\section{Splitting of the dihydride stretches: limits and scaling}

\subsection{Model and frequencies}

Consider an SiD$_2$ group on Si(100). The treatment in DF and D$_2$O enters through the premise that both ligands are deuterium. Two atoms of mass $m$ are bound to a central atom of mass $M$ along unit vectors $\mathbf e_1$ and $\mathbf e_2$, which enclose the angle $0<\phi<\pi$. For small displacements $\mathbf u_i$ of the ligands and $\mathbf U$ of the central atom, the bond extensions are $r_i=\mathbf e_i\cdot(\mathbf u_i-\mathbf U)$. We take the harmonic potential
\begin{equation}
V=\tfrac12 f\,(r_1^2+r_2^2)+f' r_1r_2,\qquad |f'|<f .
\end{equation}
The bonds are thus equivalent, bending costs no energy, and the central atom recoils freely. The last subsection relaxes these three premises.

For coordinates $q_j=\sum_n\mathbf b_{jn}\cdot\mathbf u_n$, summed over all atoms $n$, Newton's equations give
\begin{equation}
\ddot q_j=-\sum_k G_{jk}\frac{\partial V}{\partial q_k},\qquad
G_{jk}=\sum_n\frac{\mathbf b_{jn}\cdot\mathbf b_{kn}}{m_n}.
\label{eq:G}
\end{equation}
Here $G_{11}=G_{22}=1/m+1/M$ and $G_{12}=\cos\phi/M$. The combinations $q_{s,a}=(r_1\pm r_2)/\sqrt2$ decouple, with frequencies
\begin{equation}
\omega_s^2=(f+f')\left[\frac1m+\frac{1+\cos\phi}{M}\right],\qquad
\omega_a^2=(f-f')\left[\frac1m+\frac{1-\cos\phi}{M}\right].
\label{eq:freq}
\end{equation}
We define the splitting as $\Delta=\omega_a-\omega_s$ and quote frequencies as wavenumbers $\omega/2\pi c$.

\subsection{Dimensional analysis}

Force constants have the dimension mass/time$^2$. No parameter can cancel the dimension of the bond length $\ell$, so $\ell$ drops out. Hence $\Delta$ equals $\Omega=\sqrt{f/M}$ times a function of $\epsilon=m/M$, $\eta=f'/f$ and $\phi$. With
\begin{equation}
\rho=\frac{m}{m+M},\qquad \omega_0^2=\frac{\Omega^2}{\rho},\qquad g=-\rho\cos\phi ,
\end{equation}
where $\omega_0$ is the frequency of a single bond, Eq.~\eqref{eq:freq} becomes
\begin{equation}
\omega_s^2=\omega_0^2(1+\eta)(1-g),\qquad \omega_a^2=\omega_0^2(1-\eta)(1+g).
\end{equation}
In units of $\omega_0$, two numbers remain: the potential coupling $\eta$ and the recoil coupling $g$. Subtraction gives
\begin{equation}
\omega_a^2-\omega_s^2=2\omega_0^2(g-\eta)=-2\Omega^2\left(\cos\phi+\frac{\eta}{\rho}\right).
\label{eq:sq}
\end{equation}
The antisymmetric mode lies higher for $g>\eta$, and the modes cross at $g=\eta$.

Put $\eta=\sin u$ and $g=\sin v$ with $|u|,|v|<\pi/2$. Since $\sqrt{1\pm\sin u}=\cos(u/2)\pm\sin(u/2)$,
\begin{equation}
\Delta=2\omega_0\sin\frac{v-u}{2},\qquad \omega_a+\omega_s=2\omega_0\cos\frac{u+v}{2}.
\label{eq:closed}
\end{equation}

\subsection{Limits of each parameter}

\paragraph{Coupling.}
Dividing Eq.~\eqref{eq:sq} by the sum of the frequencies and expanding for $|\eta|,|g|\ll1$ gives
\begin{equation}
\Delta=\omega_0(g-\eta)\left[1+\frac{(g+\eta)^2}{8}+\dots\right].
\label{eq:weak}
\end{equation}
For $|\eta|\ll|g|$ recoil sets the splitting, $\Delta\simeq\omega_0g$, with relative correction $-\eta/g$. For $|g|\ll|\eta|\ll1$ the potential sets it, $\Delta\simeq-\omega_0\eta$, with relative correction $-g/\eta$. The crossover is at $|f'|/f=\rho|\cos\phi|$, so even a small $f'$ competes with recoil when the ligands are light.

At the stability limit $\eta\to1$ the antisymmetric mode softens:
\begin{equation}
\frac{\Delta}{\omega_0}=-\sqrt{2(1-g)}+\sqrt{(1+g)(1-\eta)}+O(1-\eta).
\end{equation}
The limit $\eta\to-1$ follows by reversing the signs of $\eta$, $g$ and $\Delta$.

\paragraph{Mass ratio.}
At fixed $f$, $f'$, $M$ and $\phi$, expansion of Eq.~\eqref{eq:freq} for $\epsilon\ll1$ yields
\begin{equation}
\frac{\Delta}{\Omega}=\frac{\sqrt{1-\eta}-\sqrt{1+\eta}}{\sqrt\epsilon}
+\frac{\sqrt\epsilon}{2}\left[(1-\cos\phi)\sqrt{1-\eta}-(1+\cos\phi)\sqrt{1+\eta}\right]+O(\epsilon^{3/2}).
\end{equation}
To first order in $\eta$ the two terms are $-\eta/\sqrt\epsilon$ and $-(\cos\phi+\eta/2)\sqrt\epsilon$. The potential contribution therefore falls as $m^{-1/2}$, whereas the recoil contribution grows as $m^{1/2}$. If $0<\eta<-\cos\phi$, the splitting changes sign at the mass $m_*$ for which $g=\eta$:
\begin{equation}
\frac{m_*}{M}=-\frac{\eta}{\eta+\cos\phi}.
\label{eq:mstar}
\end{equation}
In the opposite limit, $\epsilon(1-|\cos\phi|)\gg1$, the central atom vibrates between nearly stationary ligands and the splitting saturates:
\begin{equation}
\begin{split}
\frac{\Delta}{\Omega}={}&\sqrt{(1-\eta)(1-\cos\phi)}-\sqrt{(1+\eta)(1+\cos\phi)}\\
&+\frac1{2\epsilon}\left[\sqrt{\frac{1-\eta}{1-\cos\phi}}-\sqrt{\frac{1+\eta}{1+\cos\phi}}\right]+O(\epsilon^{-2}).
\end{split}
\end{equation}

\paragraph{Angle.}
Because $g$ increases with $\phi$, so does $\Delta$, by Eq.~\eqref{eq:closed}. At the ends of the range, $g\simeq-\rho(1-\phi^2/2)$ and $g\simeq\rho[1-(\pi-\phi)^2/2]$, so $\Delta$ approaches its extremes quadratically. At a right angle the recoil coupling vanishes, because recoil along one bond is perpendicular to the other. The crossing angle, which exists for $|\eta|<\rho$, and the weak-coupling slope are
\begin{equation}
\cos\phi_*=-\frac{\eta}{\rho},\qquad \frac{\partial\Delta}{\partial\phi}\simeq\omega_0\rho\sin\phi .
\label{eq:angle}
\end{equation}

\subsection{Isotope scaling and numbers}

Let $f$, $f'$ and $\phi$ be the same for H and D. At weak coupling,
\begin{equation}
\frac{\Delta_{\rm D}}{\Delta_{\rm H}}\simeq\sqrt{\frac{\rho_{\rm H}}{\rho_{\rm D}}}\;\frac{g_{\rm D}-\eta}{g_{\rm H}-\eta}\simeq
\begin{cases}
\sqrt{\rho_{\rm D}/\rho_{\rm H}}\,\bigl[1+\eta\,(1/g_{\rm H}-1/g_{\rm D})\bigr], & |\eta|\ll|g_{\rm H}|,\\[4pt]
\sqrt{\rho_{\rm H}/\rho_{\rm D}}\,\bigl[1-(g_{\rm D}-g_{\rm H})/\eta\bigr], & |\eta|\gg|g_{\rm D}|.
\end{cases}
\end{equation}
Deuteration thus widens a splitting set by recoil and narrows one set by the potential. For $\eta$ between $g_{\rm H}$ and $g_{\rm D}$, the two isotopes have opposite mode orders. Equation~\eqref{eq:sq} also gives, at any coupling strength,
\begin{equation}
(\omega_a^2-\omega_s^2)_{\rm D}-(\omega_a^2-\omega_s^2)_{\rm H}=2f'\left(\frac1{m_{\rm H}}-\frac1{m_{\rm D}}\right),
\end{equation}
which determines $f'$ from the four frequencies independently of $f$, $M$ and $\phi$.

Take $M=28.085$~amu, $m_{\rm D}=2.014$~amu and $m_{\rm H}=1.008$~amu. We assume $f=250$~N/m, $f'=1.5$~N/m and the tetrahedral angle, $\cos\phi=-1/3$, so that $\eta=0.0060$. The resulting values belong to this model.

\begin{center}
\begin{tabular}{lcc}
\hline
 & SiD$_2$ & SiH$_2$\\
\hline
$g$ & 0.0223 & 0.0115\\
$\omega_s/2\pi c$ (cm$^{-1}$) & 1490.2 & 2082.3\\
$\omega_a/2\pi c$ (cm$^{-1}$) & 1514.7 & 2093.9\\
$\Delta/2\pi c$ (cm$^{-1}$) & 24.5 & 11.6\\
recoil part $\omega_0g/2\pi c$ (cm$^{-1}$) & 33.5 & 24.1\\
potential part $-\omega_0\eta/2\pi c$ (cm$^{-1}$) & $-9.0$ & $-12.5$\\
$\phi_*$ (degrees) & 95.1 & 100.0\\
slope (cm$^{-1}$ per degree) & 1.65 & 1.19\\
\hline
\end{tabular}
\end{center}

For SiD$_2$ the correction in the bracket of Eq.~\eqref{eq:weak} is 0.010\%. Equation~\eqref{eq:mstar} gives $m_*=0.515$~amu, below both isotope masses, so both groups lie on the recoil side of the crossing. The ratio $\Delta_{\rm D}/\Delta_{\rm H}=2.11$ exceeds both the recoil limit, 1.39, and the potential limit, 0.720, because $f'$ cancels a larger fraction of the recoil term for H.

The splitting approaches the negative potential part for light ligands and the positive recoil part for heavy ones, and it changes sign at $m_*$, where the two cancel. The figure shows $\Delta$ from Eq.~\eqref{eq:freq} and these two parts against the ligand mass, with $f=250$~N/m, $f'=1.5$~N/m, $M=28.085$~amu and the tetrahedral angle held fixed. Hydrogen lies closer to the crossing than deuterium, with a splitting of 11.6~cm$^{-1}$ against 24.5~cm$^{-1}$.

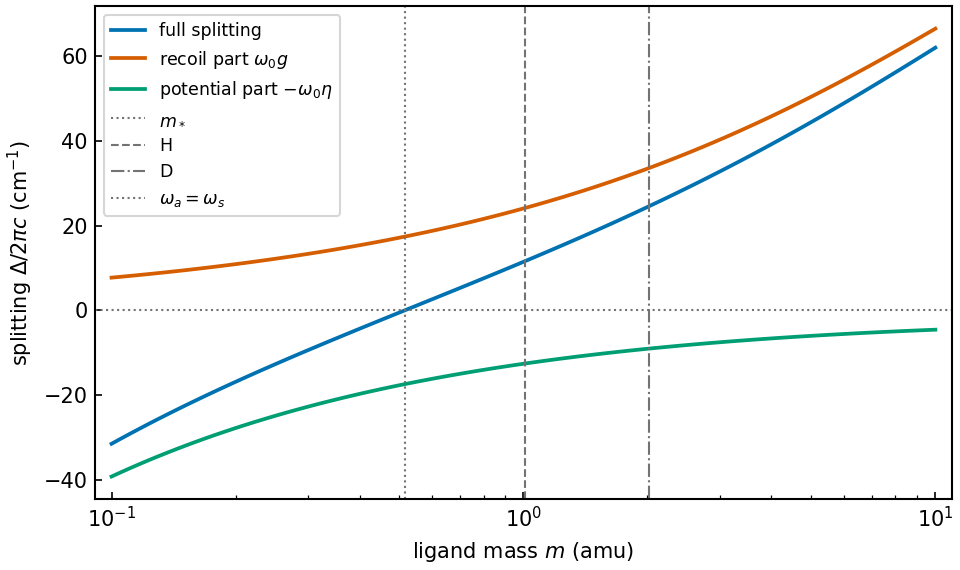

\subsection{Relaxing the premises}

\paragraph{Unequal bonds.}
Give the bonds the constants $f(1\pm d)$, with $d\ge0$ and $d^2+\eta^2<1$. The $2\times2$ secular equation from Eq.~\eqref{eq:G} has the roots
\begin{equation}
\frac{\omega_\pm^2}{\omega_0^2}=1-\eta g\pm\sqrt{1-g^2}\,\sqrt{d_*^2+d^2},\qquad
d_*=\frac{|g-\eta|}{\sqrt{1-g^2}}.
\end{equation}
For $d\ll d_*$ the gap $\omega_+^2-\omega_-^2$ grows by the fraction $d^2/2d_*^2$. For $d\gg d_*$ it is $2\omega_0^2\sqrt{1-g^2}\,d\,(1+d_*^2/2d^2+\dots)$ and measures the inequivalence of the bonds. The model's crossover $d_*$ is 1.63\% for SiD$_2$ and 0.555\% for SiH$_2$.

\paragraph{Bending and back bonds.}
Return to equal bonds and add an energy $F_jq_j^2/2$ for one coordinate $q_j$ that is even under the mirror exchanging them. By symmetry $\omega_a$ is unchanged. With $\omega_j^2=F_jG_{jj}$ and $\kappa_j^2=G_{sj}^2/(G_{ss}G_{jj})$, the symmetric modes obey
\begin{equation}
(\omega^2-\omega_s^2)(\omega^2-\omega_j^2)=\kappa_j^2\omega_s^2\omega_j^2 .
\end{equation}
To first order in $\kappa_j^2$, for $|\omega_s^2-\omega_j^2|\gg2\kappa_j\omega_s\omega_j$, the stretch shifts by
\begin{equation}
\delta\omega_s=\frac{\kappa_j^2\,\omega_s\,\omega_j^2}{2(\omega_s^2-\omega_j^2)}.
\label{eq:shift}
\end{equation}
A soft spring raises it by $\kappa_j^2\omega_j^2/2\omega_s$. A stiff spring, $\omega_j\gg\omega_s$, lowers it to $\omega^2\simeq\omega_s^2(1-\kappa_j^2)(1-\kappa_j^2\omega_s^2/\omega_j^2)$. The crossover is the resonance $\omega_j=\omega_s$, where $\omega^2=\omega_s^2(1\pm\kappa_j)$.

For the bend, $q_b=\ell\,\delta\phi$, Eq.~\eqref{eq:G} gives $G_{bb}=2[1/m+(1-\cos\phi)/M]$ and $G_{sb}=-\sqrt2\sin\phi/M$. For the displacement $q_z$ of the central atom along the bisector, it gives $G_{zz}=1/M$ and $G_{sz}=-\sqrt2\cos(\phi/2)/M$. Hence
\begin{equation}
\kappa_b^2=\frac{\rho^2\sin^2\phi}{1-g^2},\qquad \kappa_z^2=\frac{\rho\,(1+\cos\phi)}{1-g}.
\end{equation}
An assumed SiD$_2$ bending wavenumber of 650~cm$^{-1}$ gives a shift of 0.70~cm$^{-1}$.

To fix $\omega_z$, model the crystal by central springs $k$ between nearest neighbours. The four tetrahedral directions satisfy $\sum\mathbf n\mathbf n^{T}=\tfrac43\mathbf 1$, so opposite motion of the two sublattices has $\omega_{\rm TO}^2=8k/3M$. Attach the surface atom to two fixed neighbours by tetrahedral back bonds, in the plane that contains the bisector and is perpendicular to the SiD$_2$ plane. They supply $F_z=2k/3$ and no stiffness along the D--D direction, whence $\omega_z=\omega_{\rm TO}/2$. The compiled bulk Si value of 517~cm$^{-1}$ (Ioffe Institute) then gives a shift of 1.1~cm$^{-1}$.

Taken separately, bending and back bonds each reduce the model's SiD$_2$ splitting of 24.5~cm$^{-1}$ by less than a tenth.